# Island-size distribution from size-dependent capture

## Model and premises

Atoms land on a lattice at the rate $F$ per site, so that the coverage at time $t$ is $\theta=Ft$, and hop as adatoms at the total rate $D$. Two adatoms that meet form a dimer. Islands of $s\ge2$ atoms do not move, decay or merge. Each occupies one site (a point island) and grows by capturing adatoms.

Let $N_1$ be the number of adatoms per site and $N_s$ that of islands of size $s$. The capture number $\sigma_s$ is defined so that one such island captures adatoms at the mean rate $D\sigma_sN_1$. For $s\ge3$,

$$\frac{dN_s}{d\theta}=\frac DF\,N_1\,(\sigma_{s-1}N_{s-1}-\sigma_sN_s).\tag{1}$$

With sums over $s\ge2$, the island density is $N=\sum N_s$, the mean size is $S=\sum sN_s/N$, and the mean capture number is $\bar\sigma=\sum\sigma_sN_s/N$. The scaling limit is defined by four premises.

1. The mean size is large. Size is treated as continuous, the difference in (1) becomes a derivative, and dimers enter at $s=0$.
2. Adatoms and dimer formation take a vanishing share of the deposit, so that $NS=\theta$ and $D\bar\sigma N_1N=F$.
3. The mean size grows as $S\propto\theta^z$ with $0<z<1$. With $u=s/S$, one has $N_s=\theta S^{-2}f(u)$ and $\sigma_s=\bar\sigma\,C(u)$, where the functions $f$ and $C$ do not depend on $\theta$.
4. For $0\le u<u_m$, where $u_m$ may be infinite, $f$ is positive and both functions are continuously differentiable. Beyond $u_m$ there are no islands, and $(C-zu)f\to0$ as $u\to u_m$.

The definitions of $N$, $S$ and $\bar\sigma$ then require $\int f\,du=\int uf\,du=\int Cf\,du=1$.

## Results

**Distribution.** The scaled capture number obeys $C(u)>zu$ for $u<u_m$, and together with $z$ it determines the distribution:

$$f(u)=f(0)\exp\int_0^u\frac{2z-1-C'(x)}{C(x)-zx}\,dx,\qquad f(0)=\frac{1-z}{C(0)}.\tag{2}$$

**Inversion.** Let $G(u)=\int_u^{u_m}f\,dx$ be the fraction of islands above the scaled size $u$, and let $y(u)=C(u)-zu$. Then

$$C(u)=zu+(1-z)\frac{G(u)}{f(u)},\qquad -\ln G(u)=(1-z)\int_0^u\frac{dx}{y(x)}.\tag{3}$$

The conditions $\int uf\,du=1$ and $\int Cf\,du=1$ are both equivalent to the sum rule $\int G\,du=1$.

**Constant capture.** A constant $C$ equals 1 and gives

$$f(u)=(1-z)(1-zu)^{(1-2z)/z},\qquad u_m=1/z.\tag{4}$$

If dimers form at the rate $D\sigma_1N_1^2$ per site, with $\sigma_1$ and $\bar\sigma$ independent of coverage, then $z=2/3$. In that case (4) is $f=\tfrac13(1-2u/3)^{-1/2}$ up to $u=3/2$.

**A two-parameter family.** Let $C$ be the upper branch of the hyperbola $(C-c)(C-zu)=w^2$ with $c,w>0$. It passes from a plateau of height $c$ to the asymptote $zu$, and $w$ sets the rounding of the bend. With $\varphi$ defined by $2w\sinh\varphi=zu-c$,

$$C=c+we^{\varphi},\qquad y=we^{-\varphi},\qquad G=e^{-\kappa[\Psi(u)-\Psi(0)]},\qquad f=\frac{(1-z)G}{y},\tag{5}$$

where $\kappa=(1-z)/z$ and $\Psi=\varphi+\tfrac12e^{2\varphi}$. Here $u_m$ is infinite. For $z>1/2$, $f$ has its maximum at $e^{2\varphi}=(2z-1)/(1-z)$, provided this point lies at $u>0$. The limit $c=1$, $w\to0$ returns (4).

## Proofs

By premises 1 and 2, equation (1) becomes the continuity equation

$$\frac{\partial N_s}{\partial\theta}+\frac{\partial(vN_s)}{\partial s}=0,\qquad v=\frac DF N_1\sigma_s=\frac S\theta\,C(u).$$

An island that grows at the rate $ds/d\theta=v$ has $du/d\ln\theta=C-zu$. Thus $yf$ measures the flow of islands along the $u$ axis, and premise 4 says that none flow through the upper end.

Premise 3 gives $\partial N_s/\partial\theta=S^{-2}[(1-2z)f-zuf']$ and $\partial(vN_s)/\partial s=S^{-2}(Cf)'$. The coverage drops out of their sum, which can be arranged in two ways:

$$(C-zu)f'=(2z-1-C')f,\qquad (yf)'=-(1-z)f.\tag{6}$$

Integrating the second form from $u$ to $u_m$ gives $yf=(1-z)G$. This is the first part of (3). It shows that $y>0$, and with $G(0)=1$ it fixes $f(0)$. The first form of (6) may now be divided by $yf$ and integrated, which gives (2). Putting $f=-G'$ in $yf=(1-z)G$ and integrating gives the second part of (3).

An exchange of the order of integration shows that $\int G\,du=\int uf\,du$. Hence $\int Cf\,du=z\int uf\,du+(1-z)\int G\,du=\int G\,du$, which proves the equivalence with the sum rule.

For constant $C$, the condition $\int Cf\,du=1$ forces $C=1$. The integral in (2) is then $[(1-2z)/z]\ln(1-zu)$, which gives (4), and $G=(1-zu)^\kappa$ vanishes at $u=1/z$. With coverage-independent $\sigma_1$ and $\bar\sigma$, premise 2 gives $dN/d\theta=\sigma_1F/(D\bar\sigma^2N^2)$. Since $N\propto\theta^{1-z}$, the powers of $\theta$ agree if $-z=-2(1-z)$, that is, $z=2/3$.

For the hyperbola, $C-c=we^\varphi$ and $C-zu=we^{-\varphi}$ have the required product $w^2$ and difference $zu-c$. The definition of $\varphi$ gives

$$2w\cosh\varphi\,d\varphi=z\,du+u\,dz-dc-2\sinh\varphi\,dw,\tag{7}$$

and $d\Psi=2e^\varphi\cosh\varphi\,d\varphi$ turns this into

$$d\Psi=\frac{z\,du+u\,dz-dc}{y}+\left(\frac1w-\frac{w}{y^2}\right)dw.\tag{8}$$

At fixed parameters $du/y=d\Psi/z$, so (3) yields (5). The slope $C'=z/(1+e^{-2\varphi})$ increases with $u$. By (6), $f'$ changes from positive to negative where $C'=2z-1$, which is the stated maximum.

## Inverse problem

The following values are made for the exercise and rounded as data are. They stand for point-island simulations of Al on Al(111) at $D/F$ = 10⁸. No measured property of aluminium enters, and what is inferred belongs to the model.

| Reading (per site) | Coverage | Value | Standard error |
|---|---|---|---|
| island density $N_a$ | $\theta_a$ = 0.05 | 0.00128 | 1 × 10⁻⁵ |
| island density $N_b$ | $\theta_b$ = 0.2 | 0.00200 | 1 × 10⁻⁵ |
| adatom density $N_1$ | $\theta_b$ = 0.2 | 7.7 × 10⁻⁶ | 2 × 10⁻⁷ |

From a separate run at $\theta_b$, $M$ = 4000 islands are sorted by size. Class $j$ holds the $n_j$ islands with $s_j<s\le s_{j+1}$, and class 7 holds all those with $s>s_7$.

| $j$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|---|
| $s_j$ | 0 | 25 | 50 | 75 | 100 | 125 | 150 | 175 |
| $n_j$ | 383 | 425 | 461 | 556 | 731 | 780 | 512 | 152 |

Assume that the premises hold from $\theta_a$ to $\theta_b$ and that $C$ belongs to the family (5). Assume also that the coverages and $D/F$ carry no error, that the three densities and the sample have independent errors, and that the islands are drawn independently. Find $z$, $\bar\sigma$, $c$ and $w$ with their standard errors, and decide whether a constant $C$ fits the data.

## Solution

**Exponent and scales.** With $\ell=\ln(\theta_b/\theta_a)$, premises 2 and 3 give

$$z=1-\frac1\ell\ln\frac{N_b}{N_a},\qquad S=\frac{\theta_b}{N_b},\qquad \bar\sigma=\frac{F}{DN_1N_b},\tag{9}$$

where $S$ and $\bar\sigma$ refer to $\theta_b$. The values are $z$ = 0.678, $S$ = 100 and $\bar\sigma$ = 0.649. The shares that premise 2 drops are $N_1/\theta_b$ = 3.9 × 10⁻⁵ of the deposit for adatoms, and $2\,dN/d\theta=2(1-z)/S$ = 0.0064 of the flux for dimer formation.

**Test of constant capture.** By (4), a constant $C$ allows no island larger than $S/z$ = 147.5 atoms. The sample has 664 islands above the still larger size $s_6$, so within the premises $C$ is not constant.

**Reduction of the counts.** Let $R_j=\sum_{k\ge j}n_k$ and $u_j=s_j/S$. Since $R_j/M$ estimates $G(u_j)$, equation (3) shows that

$$\Lambda_j=\ln\frac{R_j}{R_{j+1}}\quad\text{estimates}\quad(1-z)\int_{u_j}^{u_{j+1}}\frac{du}{y},\qquad j=0,\dots,6.$$

Therefore $(1-z)(u_{j+1}-u_j)/\Lambda_j$ estimates the harmonic mean of $y$ over the class. A harmonic mean does not exceed the arithmetic mean, so

$$\hat C_j=z\,\frac{u_j+u_{j+1}}2+\frac{(1-z)(u_{j+1}-u_j)}{\Lambda_j}$$

estimates a lower bound on the class average of $C$, whatever its form.

**Fit.** Write $\Delta_jX=X(u_{j+1})-X(u_j)$. The family (5) predicts $\Lambda_j^{\rm mod}=\kappa\,\Delta_j\Psi$. The parameters are found by minimising

$$\chi^2=\sum_{j=0}^6\frac{(\Lambda_j-\Lambda_j^{\rm mod})^2}{\tau_j^2},\qquad \tau_j^2=\frac1{R_{j+1}}-\frac1{R_j},\tag{10}$$

where $\tau_j^2$ is the variance of $\Lambda_j$, as proved below. From (8) and $d\kappa/dz=-1/z^2$,

$$\frac{\partial\Lambda_j^{\rm mod}}{\partial c}=-\kappa\,\Delta_j\frac1y,\qquad \frac{\partial\Lambda_j^{\rm mod}}{\partial w}=-\kappa w\,\Delta_j\frac1{y^2},\qquad \frac{\partial\Lambda_j^{\rm mod}}{\partial z}=\kappa\,\Delta_j\frac uy-\frac{\Lambda_j^{\rm mod}}{z(1-z)}.$$

Let $J$ be the $7\times2$ matrix of the derivatives with respect to $c$ and $w$. Put $W=\mathrm{diag}(\tau_j^{-2})$, $A=J^TWJ$ and $K=A^{-1}J^TW$. The Gauss–Newton step adds $K(\Lambda-\Lambda^{\rm mod})$ to $(c,w)$ and vanishes where $\chi^2$ is stationary. Iterating it from the assumed starting values $c$ = 0.9 and $w$ = 0.12 gives $c$ = 0.901 and $w$ = 0.119, with $\chi^2$ = 2.4 for five degrees of freedom.

| $j$ | $R_j$ | $\Lambda_j$ | $\tau_j$ | $\Lambda_j^{\rm mod}$ | $\hat C_j$ |
|---|---|---|---|---|---|
| 0 | 4000 | 0.101 | 0.005 | 0.097 | 0.88 |
| 1 | 3617 | 0.125 | 0.006 | 0.121 | 0.90 |
| 2 | 3192 | 0.156 | 0.007 | 0.161 | 0.94 |
| 3 | 2731 | 0.228 | 0.010 | 0.235 | 0.95 |
| 4 | 2175 | 0.410 | 0.015 | 0.399 | 0.96 |
| 5 | 1444 | 0.777 | 0.029 | 0.786 | 1.04 |
| 6 | 664 | 1.474 | 0.071 | 1.464 | 1.16 |

The fitted distribution starts at $f(0)$ = 0.35 and has its maximum, 0.81, at $u$ = 1.35.

The sum rule was not imposed, so it tests the fit. Integration of (5) gives $\int G\,du$ = 1.000. This differs from 1 by less than the standard error of the sample mean of $u$, which is the standard deviation of $f$ divided by $\sqrt M$, or 0.008.

## Propagation of errors

**Statement.** To first order in the errors of the data, the $\Lambda_j$ are uncorrelated and have the variances $\tau_j^2$ of (10). Let $\varepsilon_a$, $\varepsilon_b$ and $\varepsilon_1$ be the relative standard errors of $N_a$, $N_b$ and $N_1$. The relative error of $\bar\sigma$ is $(\varepsilon_1^2+\varepsilon_b^2)^{1/2}$, and the covariance matrix of $(c,w,z)$ is

$$V=\begin{pmatrix}A^{-1}&0\\0&0\end{pmatrix}+\varepsilon_a^2\,\mathbf a\mathbf a^T+\varepsilon_b^2\,\mathbf b\mathbf b^T,\tag{11}$$

$$\mathbf a=\frac1\ell\,(q_c,q_w,1)^T,\qquad \mathbf b=(c,w,0)^T-\mathbf a,\qquad (q_c,q_w)^T=-K\,\frac{\partial\Lambda^{\rm mod}}{\partial z}.$$

The variance of $C$ at a given $u$ is $\mathbf g^TV\mathbf g$, with

$$\mathbf g=\frac{(e^{-\varphi},\;2,\;ue^{\varphi})^T}{2\cosh\varphi}.\tag{12}$$

**Proof.** A sampled island exceeds $s_j$ with probability $G_j=G(u_j)$. For $j\le k$ it exceeds both $s_j$ and $s_k$ with probability $G_k$, so $\mathrm{Cov}(R_j,R_k)=MG_k(1-G_j)$. Division by the means $MG_j$ and $MG_k$ gives, to first order,

$$\mathrm{Cov}(\ln R_j,\ln R_k)=\frac1{MG_j}-\frac1M\qquad(j\le k).$$

The right side does not contain the larger index. Differences of $\ln R$ over distinct classes are therefore uncorrelated, and $\mathrm{Var}\,\Lambda_j=1/(MG_{j+1})-1/(MG_j)$. Replacing $MG_j$ by its estimate $R_j$ gives $\tau_j^2$.

The residuals of the fit are themselves of first order, so changes of $J$ and $W$ affect the parameters at second order. An error $\delta\Lambda$ shifts $(c,w)$ by $K\,\delta\Lambda$, whose covariance is $KW^{-1}K^T=A^{-1}$. An error $\delta z$ changes the prediction instead of the data and shifts $(c,w)$ by $(q_c,q_w)\,\delta z$.

Since $\sinh\varphi=(zs-cS)/(2wS)$, the counts determine the products $cS$ and $wS$ at fixed $z$. An error in $S$ thus shifts $(c,w)$ by $-(c,w)\,\delta\ln S$. From (9),

$$\delta z=\frac{\delta\ln N_a-\delta\ln N_b}{\ell},\qquad \delta\ln S=-\delta\ln N_b,\qquad \delta\ln\bar\sigma=-\delta\ln N_1-\delta\ln N_b.$$

The last relation gives the error of $\bar\sigma$. By the first two, the densities shift $(c,w,z)$ by $\mathbf a\,\delta\ln N_a+\mathbf b\,\delta\ln N_b$, and adding the three independent contributions gives (11). Finally, inserting (7) with $du=0$ in $dC=dc+e^\varphi dw+we^\varphi d\varphi$ gives the gradient (12).

**Values.** The fit has $q_c$ = -0.48 and $q_w$ = 0.37. In the table, the row for the sample holds standard deviations. The rows for the densities hold the signed shifts caused by raising each reading by one standard error.

| Source | $c$ | $w$ | $z$ |
|---|---|---|---|
| size sample | 0.0106 | 0.0047 | 0 |
| $N_a$ | -0.0027 | 0.0021 | 0.0056 |
| $N_b$ | 0.0062 | -0.0007 | -0.0036 |
| sum in quadrature | 0.0126 | 0.0052 | 0.0067 |

The size sample supplies more than half of the variance of both $c$ and $w$. The inferred parameters are

- $z$ = 0.678 ± 0.007,
- $\bar\sigma$ = 0.649 ± 0.017,
- $c$ = 0.901 ± 0.013,
- $w$ = 0.119 ± 0.005,

and the correlation coefficient of $c$ and $w$ is -0.81. Equations (5) and (12) then give $C(0)$ = 0.916 ± 0.011, $C(1)$ = 0.952 ± 0.008 and $C(3/2)$ = 1.091 ± 0.008.

The exponent lies within two standard errors of $2/3$, whereas $w$ lies 23 standard errors above the value zero that constant capture requires. The growth of the mean size in these data is thus compatible with coverage-independent $\sigma_1$ and $\bar\sigma$, while the size distribution requires a capture number that rises with island size.

The fitted $C(u)$ stays near its plateau for small islands, crosses the constant-capture value 1 at $u$ = 1.26 and bends towards the asymptote $zu$. The curve is (5) with $z$ = 0.678, $c$ = 0.901 and $w$ = 0.119. The points $\hat C_j$, placed at the class midpoints, estimate lower bounds on the class averages of $C$ and show the same rise without assuming its form.

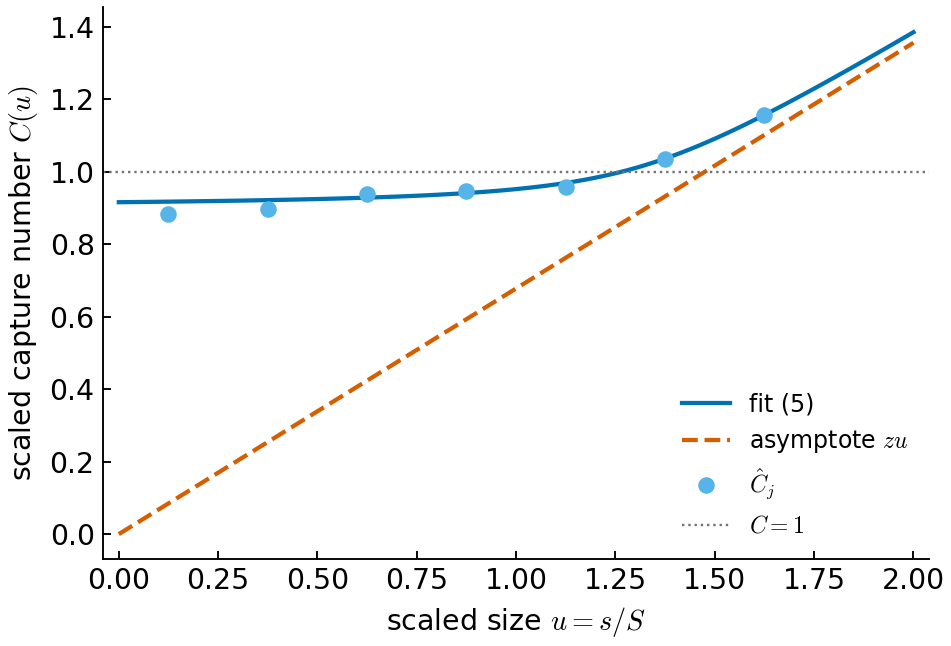

